1. Premises and conventions

I work with n orthonormal one-particle states and N fermions, 0 < N < n. The creation and annihilation operators obey c†_p c_q + c_q c†_p = δ_pq, two creators or two annihilators anticommute, and |0⟩ is the vacuum. To any n × n matrix K I assign the one-body operator

Q(K) = Σ_pq K_pq c†_p c_q.   (1)

The Hamiltonian is H = Q(h), with h Hermitian. It has no two-body part.

The reference determinant is Φ = c†_1 c†_2 … c†_N |0⟩. The indices i, j run over its N occupied states, a runs over the n − N virtual states, and p, q, r, s run over all states. I write block matrices row by row, with a semicolon between rows, so that

h = [h_oo, h_ov; h_vo, h_vv].

The first letter of a subscript labels the rows, and h_vo = h_ov†. I do not assume that h_oo or h_vv is diagonal, or that h_ov is small. The symbol 1 in a matrix expression is the unit matrix of the appropriate size.

Coupled cluster with single excitations (CCS) uses the state exp(T)Φ, where

T = Σ_ai t_ai c†_a c_i.   (2)

The amplitudes form a complex matrix t with n − N rows and N columns. With H̄ = exp(−T) H exp(T) and Φ_ai = c†_a c_i Φ, the CCS equations and the CCS energy are defined by

⟨Φ_ai|H̄|Φ⟩ = 0 for all a, i,   E = ⟨Φ|H̄|Φ⟩.   (3)

By a root I mean a matrix t, with finite entries, that satisfies these equations. I want to find all roots, their energies and their number.

2. The similarity transformation as a matrix product

I first need the commutator of two one-body operators. Moving the inner annihilator to the right in each of the two orders gives

c†_p c_q c†_r c_s = δ_qr c†_p c_s − c†_p c†_r c_q c_s,
c†_r c_s c†_p c_q = δ_sp c†_r c_q − c†_r c†_p c_s c_q.

The two quartic terms are equal, because one turns into the other by an exchange of the creators and an exchange of the annihilators. They cancel in the difference. Multiplying that difference by K_pq L_rs and summing over all four indices, I get

[Q(K), Q(L)] = Q(KL − LK).   (4)

The cluster operator is itself of the form (1): T = Q(θ) with θ = [0, 0; t, 0]. This matrix maps occupied components to virtual ones and annihilates virtual components, so θ² = 0.

Now I use the commutator expansion H̄ = H + [H, T] + (1/2)[[H, T], T] + …, in which (4) lets me evaluate every term on the n × n matrices. The first commutator is hθ − θh. The second is

(hθ − θh)θ − θ(hθ − θh) = −2θhθ,

since the terms containing θ² vanish. The third is −2(θhθ² − θ²hθ) = 0, and so are all later ones. Therefore H̄ = Q(h̄) is again a one-body operator, with

h̄ = h + hθ − θh − θhθ = (1 − θ) h (1 + θ).   (5)

As (1 − θ)(1 + θ) = 1, the matrix h̄ is similar to h.

To get its blocks I multiply in two steps. The right-hand factor adds to the first block column the second block column times t:

h(1 + θ) = [h_oo + h_ov t, h_ov; h_vo + h_vv t, h_vv].

The left-hand factor then subtracts t times the first block row from the second. The outcome is

h̄ = [A, h_ov; R, B],   (6)

A = h_oo + h_ov t,
B = h_vv − t h_ov,
R = h_vo + h_vv t − t h_oo − t h_ov t.

3. The Riccati equation

I apply Q(h̄) to the reference, one block at a time. An annihilator of a virtual state gives zero on Φ, which removes the blocks h_ov and B. In the occupied block, c†_i c_j Φ = δ_ij Φ: for i ≠ j the creator meets a state that is still filled, and for i = j the operator counts one particle. That block contributes the trace of A. The remaining block, R, creates single excitations. Thus, for any t,

H̄Φ = (tr A) Φ + Σ_ai R_ai Φ_ai.   (7)

The determinants Φ and Φ_ai are orthonormal, so the projections (3) pick out the coefficients in (7). The CCS equations are R = 0, that is

h_vo + h_vv t − t h_oo − t h_ov t = 0,   (8)

and the energy is

E = tr(h_oo + h_ov t).   (9)

Equation (8) has a constant term, a part linear in t with multiplication from both sides, and a quadratic term. It is an algebraic matrix Riccati equation.

Equation (7) says more than the projections used. It contains no double or higher excitation, so once R vanishes nothing is left of H̄Φ but EΦ. Multiplying by exp(T) gives

H exp(T)Φ = E exp(T)Φ.   (10)

This vector is not zero: every positive power of T produces excited determinants or zero, so ⟨Φ|exp(T)|Φ⟩ = 1. Every root therefore gives an eigenstate of H in the full N-particle space, with (9) as its eigenvalue. This is the sense in which CCS is exact for a one-body Hamiltonian. Conversely, if exp(T)Φ is an eigenstate, then H̄Φ is proportional to Φ, and (7) forces R = 0.

4. The CCS state is a determinant

For a column vector u I write c†(u) = Σ_p u_p c†_p. The anticommutation rules give [c†_p c_q, c†_r] = δ_qr c†_p, and hence

[Q(K), c†(u)] = c†(Ku).   (11)

For an n × N matrix C with columns u_1, …, u_N I define the determinant state Ψ(C) = c†(u_1) … c†(u_N)|0⟩. It is linear in each column and changes sign when two columns are exchanged. Its expansion coefficients in the basis determinants are therefore the N × N minors of C. The product rule for determinants and the Cauchy–Binet formula then give, for any N × N matrix G,

Ψ(CG) = det(G) Ψ(C),   ⟨Ψ(C)|Ψ(C′)⟩ = det(C†C′).   (12)

Repeated use of (11) with K = θ, together with θ² = 0, yields exp(T) c†(u) exp(−T) = c†(u + θu). I insert exp(−T) exp(T) between neighbouring creators in exp(T)Φ and use exp(T)|0⟩ = |0⟩. Each occupied creator c†_i is replaced by c†_i + Σ_a t_ai c†_a, so

exp(T)Φ = Ψ(Z),   Z = [1; t].   (13)

The columns of Z are the occupied orbitals of the CCS state, and their overlap matrix is Z†Z = 1 + t†t. By (12) the squared norm of the state is det(1 + t†t). Its overlap with Φ is 1, so the weight of the reference in the normalised state is

w = 1/det(1 + t†t).   (14)

This weight is positive for every finite t.

5. Roots are invariant subspaces

A subspace is invariant under h if h maps it into itself. To test the column space of Z, I compute hZ = [A; h_vo + h_vv t] and ZA = [A; t h_oo + t h_ov t]. Their difference is

hZ − ZA = [0; R].   (15)

If R = 0, then hZ = ZA, and the column space of Z is invariant. If that space is invariant, then hZ = ZK for some N × N matrix K. The upper block of this equation says K = A, and (15) gives R = 0. So t is a root if and only if the columns of [1; t] span an invariant subspace of h.

It remains to see which N-dimensional subspaces can be written in this way. I take any basis of such a subspace as the columns of C = [X; Y], with X the N × N occupied block. If X is invertible, then CX⁻¹ = [1; YX⁻¹] spans the same subspace, and

t = YX⁻¹.   (16)

A change of basis C → CG multiplies both X and Y by G from the right and leaves (16) unchanged. A subspace thus determines at most one t. If X is singular, then XG is singular for every G, and no basis of the form [1; t] exists. By (12), det X = ⟨Φ|Ψ(C)⟩, so these are the subspaces whose determinant state is orthogonal to the reference.

The roots of (8) are therefore in one-to-one correspondence with the N-dimensional invariant subspaces of h for which det X ≠ 0.

The restriction of the Hermitian matrix h to an invariant subspace is Hermitian. By the spectral theorem I can choose the columns of C to be orthonormal eigenvectors of h, so that hC = CΛ, with Λ the diagonal matrix of their eigenvalues. The upper block of this equation is h_oo X + h_ov Y = XΛ. Multiplying from the right by X⁻¹ gives

A = XΛX⁻¹,   E = tr Λ.   (17)

The CCS energy is the sum of the N one-particle levels in the subspace, and it is real even when A is not Hermitian. At a root the matrix h̄ in (6) is block triangular, so its characteristic polynomial is the product of those of A and B. Since h̄ is similar to h, the eigenvalues of B are the other n − N levels.

6. Counting the roots

Let u_1, …, u_n be orthonormal eigenvectors of h with levels ε_1 ≤ … ≤ ε_n. For each set S of N labels I collect the corresponding eigenvectors in C_S = [X_S; Y_S]. The number of such sets is

M = binomial(n, N) = n!/(N!(n − N)!).

By (12) the M states Ψ(C_S) are orthonormal, and as M is the dimension of the N-particle space they form a basis. Commuting H through the creators with (11) shows that Ψ(C_S) is an eigenstate with energy E_S = Σ_(k∈S) ε_k. The weight of the reference in it is

w_S = |det X_S|².   (18)

When det X_S ≠ 0, the set S gives the root t_S = Y_S X_S⁻¹. For this root Z = C_S X_S⁻¹, so 1 + t†t = (X_S X_S†)⁻¹, and (18) agrees with (14).

It follows that an eigenvalue of H is a CCS energy if and only if Φ has a nonzero projection on its eigenspace. In one direction, the state (10) lies in that eigenspace and has overlap 1 with Φ. In the other, a nonzero projection requires det X_S ≠ 0 for at least one of the sets S whose states span the eigenspace.

Now I add the premise that the spectrum of h is simple, meaning that no two levels coincide. Each eigenvector is then fixed up to a phase. Section 5 showed that every invariant subspace is spanned by eigenvectors, so the N-dimensional ones are the M column spaces of the C_S. The number of roots equals the number of sets S with det X_S ≠ 0, and it cannot exceed M. If h is also real, its eigenvectors can be chosen real, and every root is real.

Expanding Φ in the basis Ψ(C_S), I evaluate ⟨Φ|Φ⟩ = 1 and ⟨Φ|H|Φ⟩ = tr h_oo. The sets with det X_S = 0 contribute nothing, so both sums run over the roots:

Σ_roots w = 1,   Σ_roots wE = tr h_oo.   (19)

The first sum rule shows that at least one root exists. Because every root has positive weight, it also gives a test of completeness: for a simple spectrum, a list of distinct roots is complete if and only if the weights (14) add up to 1.

7. The generic number is binomial(n, N)

I call a property generic if it holds for all Hermitian h outside a closed set of measure zero. To show that M roots are generic, I construct a polynomial in the entries of h that vanishes whenever the count fails.

The moments of H in the reference are μ_m = ⟨Φ|H^m|Φ⟩ = Σ_S w_S E_S^m, the sum running over all M sets. The first form shows that each moment is a real polynomial in the real and imaginary parts of the entries of h. I arrange the moments in the M × M matrix Γ with entries Γ_lm = μ_(l+m), where l, m = 0, …, M − 1. The second form shows that Γ = V diag(w_S) Vᵀ, with V the Vandermonde matrix whose entry in row m and column S is E_S^m. The Vandermonde determinant formula gives

det Γ = Π_S w_S × Π_(S<S′) (E_S − E_S′)²,   (20)

where the second product takes each pair of sets once.

Suppose det Γ ≠ 0. Then all w_S are positive and all E_S are distinct. The spectrum of h must be simple: if two levels coincided, I could choose a set containing one of them but not the other, which is possible because 0 < N < n, and exchanging the two would give a second set with the same energy. By section 6 there are then M roots.

I still have to show that det Γ is not the zero polynomial, and one example suffices. I take the N × n matrix with entries k^(i−1), i = 1, …, N and k = 1, …, n. Each of its N × N minors is a Vandermonde determinant with distinct nodes, so none vanishes. Orthonormalising the rows multiplies the matrix from the left by an invertible N × N matrix, which multiplies all these minors by one nonzero number. I complete the orthonormal rows to a real orthogonal n × n matrix U and set h = U diag(ε_k) Uᵀ with ε_k = 2^k. The columns of U are the eigenvectors, and the minors just considered are the det X_S, so all w_S are positive. The E_S are distinct because the binary representation of an integer is unique. Hence det Γ ≠ 0 for this h.

The zero set of a nonzero polynomial is closed and has measure zero. So CCS has binomial(n, N) roots for generic Hermitian h. As my example is real, the same holds within the real symmetric matrices.

Here are two ways in which the count can fail. With a simple spectrum, some det X_S may vanish, and each such set removes one root. With a degenerate level, the subspace of a root may contain an eigenvector u of that level and be orthogonal to another one, u′. Replacing u by u cos φ + u′ sin φ then gives a family of distinct invariant subspaces with the same energy. By continuity det X stays nonzero for small φ, so there is a continuum of roots.

8. The roots are simple

To settle multiplicities I replace t by t + ξ in R and collect powers of ξ:

R(t + ξ) = R(t) + Bξ − ξA − ξ h_ov ξ,   (21)

with A and B evaluated at t. The Jacobian of the CCS equations is the linear map ξ → Bξ − ξA.

Let the spectrum be simple and let t = t_S. Then A has the distinct eigenvalues ε_k with k in S, and B has the distinct eigenvalues ε_l with l outside S, so both are diagonalisable. If the column f satisfies Bf = ε_l f and the row g satisfies gA = ε_k g, the matrix ξ = fg is mapped to (ε_l − ε_k)ξ. These N(n − N) matrices form a basis of the amplitude space, so the eigenvalues of the Jacobian are the differences ε_l − ε_k. None is zero, and every root has multiplicity one. They are all positive if and only if S consists of the N lowest levels, which identifies the ground-state root when it exists.

9. Closed shells

For electrons with a spin-independent Hamiltonian, the spin-orbital matrix consists of two identical spatial blocks. Every level is then degenerate, and the count of section 6 does not apply to it directly.

I take a closed-shell reference and restrict T to amplitudes that conserve spin and are the same for both spins. The matrices h, t and R then each consist of two equal diagonal blocks, and (8) reduces to one copy for the spatial orbitals. From here on h and t are the spatial matrices, n is the number of spatial orbitals, and N is the number of doubly occupied ones. Sections 5 to 8 apply to these matrices unchanged. The trace and the determinant run over both spin blocks, so the total energy and the weight of the closed-shell reference are

E_tot = 2 tr(h_oo + h_ov t),   w_tot = w².   (22)

10. Illustration: Hückel butadiene from two ethylene units

My model has four electrons in four orthonormal π orbitals χ_1, …, χ_4 along a chain. The common site energy is the zero of energy. The hopping element is β < 0 within the ethylene units 1–2 and 3–4, and λβ with λ > 0 across the central bond; all other elements are zero. Energies are in units of |β|. For the numbers I assume λ = 1, and all results are those of this model.

As occupied and virtual orbitals I take the bonding and antibonding orbitals of the two units:

o_1 = (χ_1 + χ_2)/√2,   o_2 = (χ_4 + χ_3)/√2,
v_1 = (χ_1 − χ_2)/√2,   v_2 = (χ_4 − χ_3)/√2.

Here n = 4 and N = 2, so M = 6. The bonds within the units give the energy −1 to each o and +1 to each v. The central bond couples χ_2 = (o_1 − v_1)/√2 to χ_3 = (o_2 − v_2)/√2 with the element −λ. With σ = [0, 1; 1, 0] the blocks are

h_oo = −1 − (λ/2)σ,   h_vv = 1 − (λ/2)σ,   h_ov = h_vo = (λ/2)σ.   (23)

The reference energy is 2 tr h_oo = −4, that of two separate ethylene units. Inserting (23) in (8) and multiplying by 2/λ, I obtain

σ + (4/λ)t + tσ − σt − tσt = 0.   (24)

I look for roots of the form t = x·1 + yσ and will check completeness with (19). Such a t commutes with σ. On the eigenvector (1, s) of σ, where s = ±1, it acts as the number t_s = x + sy. Equation (24) splits into two quadratics, s + (4/λ)t_s − s t_s² = 0, with the solutions

t_s = (2s/λ)(1 ± W),   W = √(1 + λ²/4).   (25)

I define τ = 2(W − 1)/λ. Because (W − 1)(W + 1) = λ²/4, its reciprocal is 2(W + 1)/λ, and the two solutions are t_s = −sτ and t_s = s/τ. The corresponding eigenvalue of A is −1 − sλ/2 + (sλ/2)t_s = −sλ/2 ± W. By (17) these four numbers are levels of h:

ε_1 = −W − λ/2,   ε_2 = −W + λ/2,   ε_3 = W − λ/2,   ε_4 = W + λ/2.   (26)

They are distinct, since W > λ/2 > 0, so the spectrum is simple. Levels 1 and 3 belong to s = +1, and levels 2 and 4 to s = −1.

Choosing one solution for each s gives four roots, with x = (t_+ + t_−)/2 and y = (t_+ − t_−)/2. I label them by their sets S and evaluate (22) and (14):

S = (1,2): t = −τσ, E_tot = −4W, w = 1/(1 + τ²)²
S = (1,4): t = (2/λ)(σ − W), E_tot = 0, w = τ²/(1 + τ²)²
S = (2,3): t = (2/λ)(σ + W), E_tot = 0, w = τ²/(1 + τ²)²
S = (3,4): t = σ/τ, E_tot = 4W, w = τ⁴/(1 + τ²)²

The weights add up to (1 + 2τ² + τ⁴)/(1 + τ²)² = 1, so the list is complete: the symmetric chain has four roots, not six. The sets (1,3) and (2,4) are the missing ones. In each of them both eigenvectors have the same s, so both columns of X_S are proportional to (1, s) and det X_S = 0. The reflection of the chain acts as σ on both pairs of orbitals, so s is the mirror parity.

With the assumed λ, W = 1.1180 and τ = 0.2361, and the four roots are:

S = (1,2): x = 0, y = -0.2361, E_tot = -4.4721, w = 0.8972
S = (1,4): x = -2.2361, y = 2.0000, E_tot = 0, w = 0.0500
S = (2,3): x = 2.2361, y = 2.0000, E_tot = 0, w = 0.0500
S = (3,4): x = 0, y = 4.2361, E_tot = 4.4721, w = 0.0028

The first root is the ground state, with the positive Jacobian eigenvalues 2W − λ, 2W, 2W and 2W + λ. By (13) its occupied orbitals are o_1 − τv_2 and o_2 − τv_1: each bonding orbital acquires a part of the antibonding orbital of the other unit. The energy gained over two separate units is 4(W − 1) = 0.4721 in units of |β|, and the localised reference has the weight w_tot = 0.805.

To recover the two missing roots I place an assumed site energy d = 0.1 on χ_1. Since χ_1 = (o_1 + v_1)/√2, this adds d/2 to the upper left entry of each of the four blocks (23). I solve the eigenvalue equation in the site basis from the far end. Its fourth, third and second rows fix the third, second and first components in turn in terms of the fourth, so up to a factor

u(ε) = (ε(1 + λ² − ε²)/λ, (ε² − 1)/λ, −ε, 1).   (27)

Each level thus has a single eigenvector, and the spectrum is simple for every real d. The first row gives the condition on the levels,

ε(ε − d)(ε² − 1 − λ²) − ε² + 1 = 0.   (28)

Its solutions are -1.6050, -0.5827, 0.6550 and 1.6327. For each pair of levels I transform the two vectors (27) to the basis o_1, o_2, v_1, v_2 and form t by (16), which needs no normalisation. Then (22) and (14) give the energy and the weight. With ‖t‖ = √tr(t†t) I find:

S = (1,2): E_tot = -4.3753, w = 0.8961, ‖t‖ = 0.336
S = (1,3): E_tot = -1.9000, w = 0.00140, ‖t‖ = 26.7
S = (1,4): E_tot = 0.0554, w = 0.0453, ‖t‖ = 4.46
S = (2,3): E_tot = 0.1446, w = 0.0542, ‖t‖ = 4.08
S = (2,4): E_tot = 2.1000, w = 1.57 × 10⁻⁴, ‖t‖ = 79.8
S = (3,4): E_tot = 4.5753, w = 0.00279, ‖t‖ = 6.02

All six matrices satisfy (8), and each energy is twice the sum of its two levels. The weights add up to 1.0000, and Σ wE_tot = -3.9000 equals 2 tr h_oo = −4 + d, as (19) requires. The full count binomial(4, 2) = 6 is reached, and the two new roots have the largest amplitudes.

Their fate as d → 0 follows from (14). The levels are simple zeros of (28), so they and the normalised eigenvectors are analytic in d. For the sets (1,3) and (2,4), det X_S is then an analytic function that vanishes at d = 0 but not identically. That zero is isolated, so both roots exist for all sufficiently small d ≠ 0, and their weights tend to zero with d. Since 1/w = det(1 + t†t) ≤ (1 + ‖t‖²)², their amplitudes grow without bound, while their energies tend to the finite values 2(ε_1 + ε_3) = −2λ and 2(ε_2 + ε_4) = 2λ. At d = 0 these two closed-shell states are still eigenstates of H, but they are orthogonal to the ethylene reference, and their roots have moved to infinity.

Two of the six roots, (1,3) and (2,4), grow as 1/d when d decreases, while the other four level off at their values for the symmetric chain, where the curves of (1,4) and (2,3) merge. I plot the norm ‖t‖ of each root against the site energy d on logarithmic axes, with λ = 1 held fixed. The ground-state root has the smallest norm throughout.

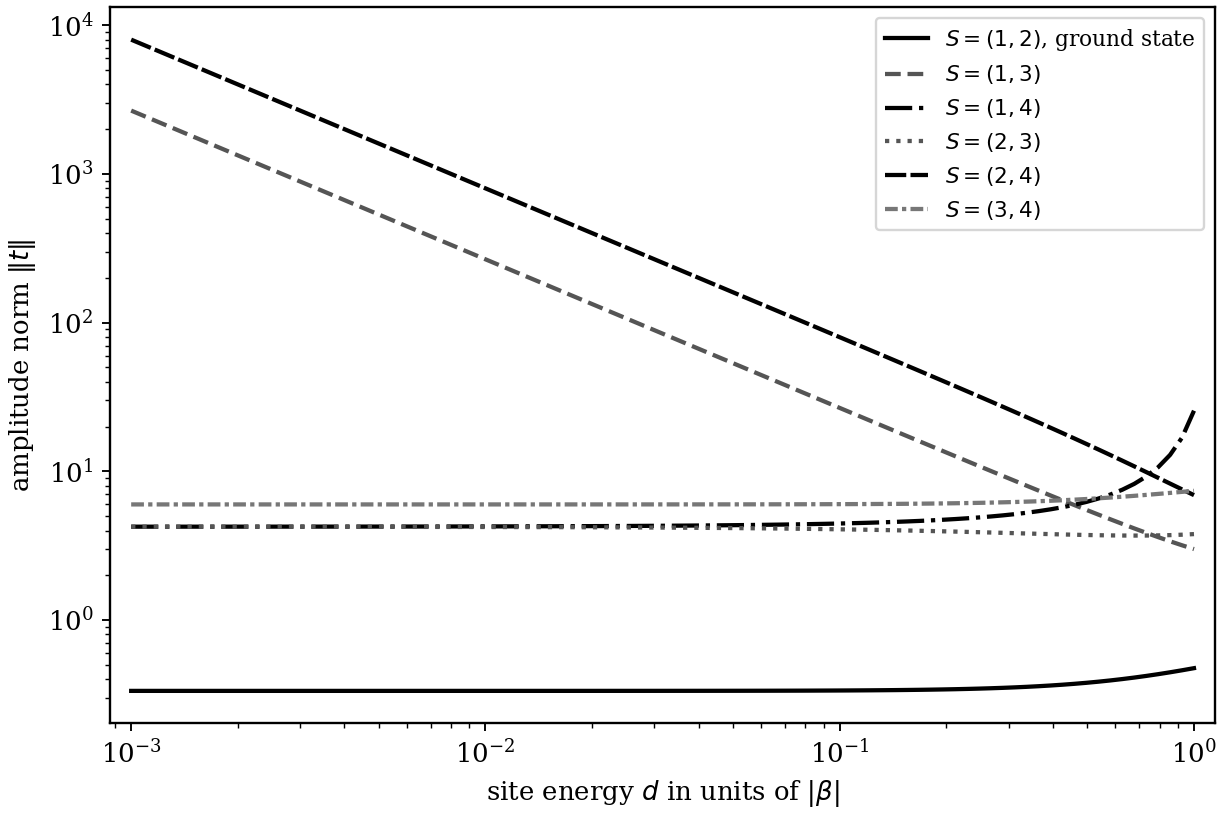

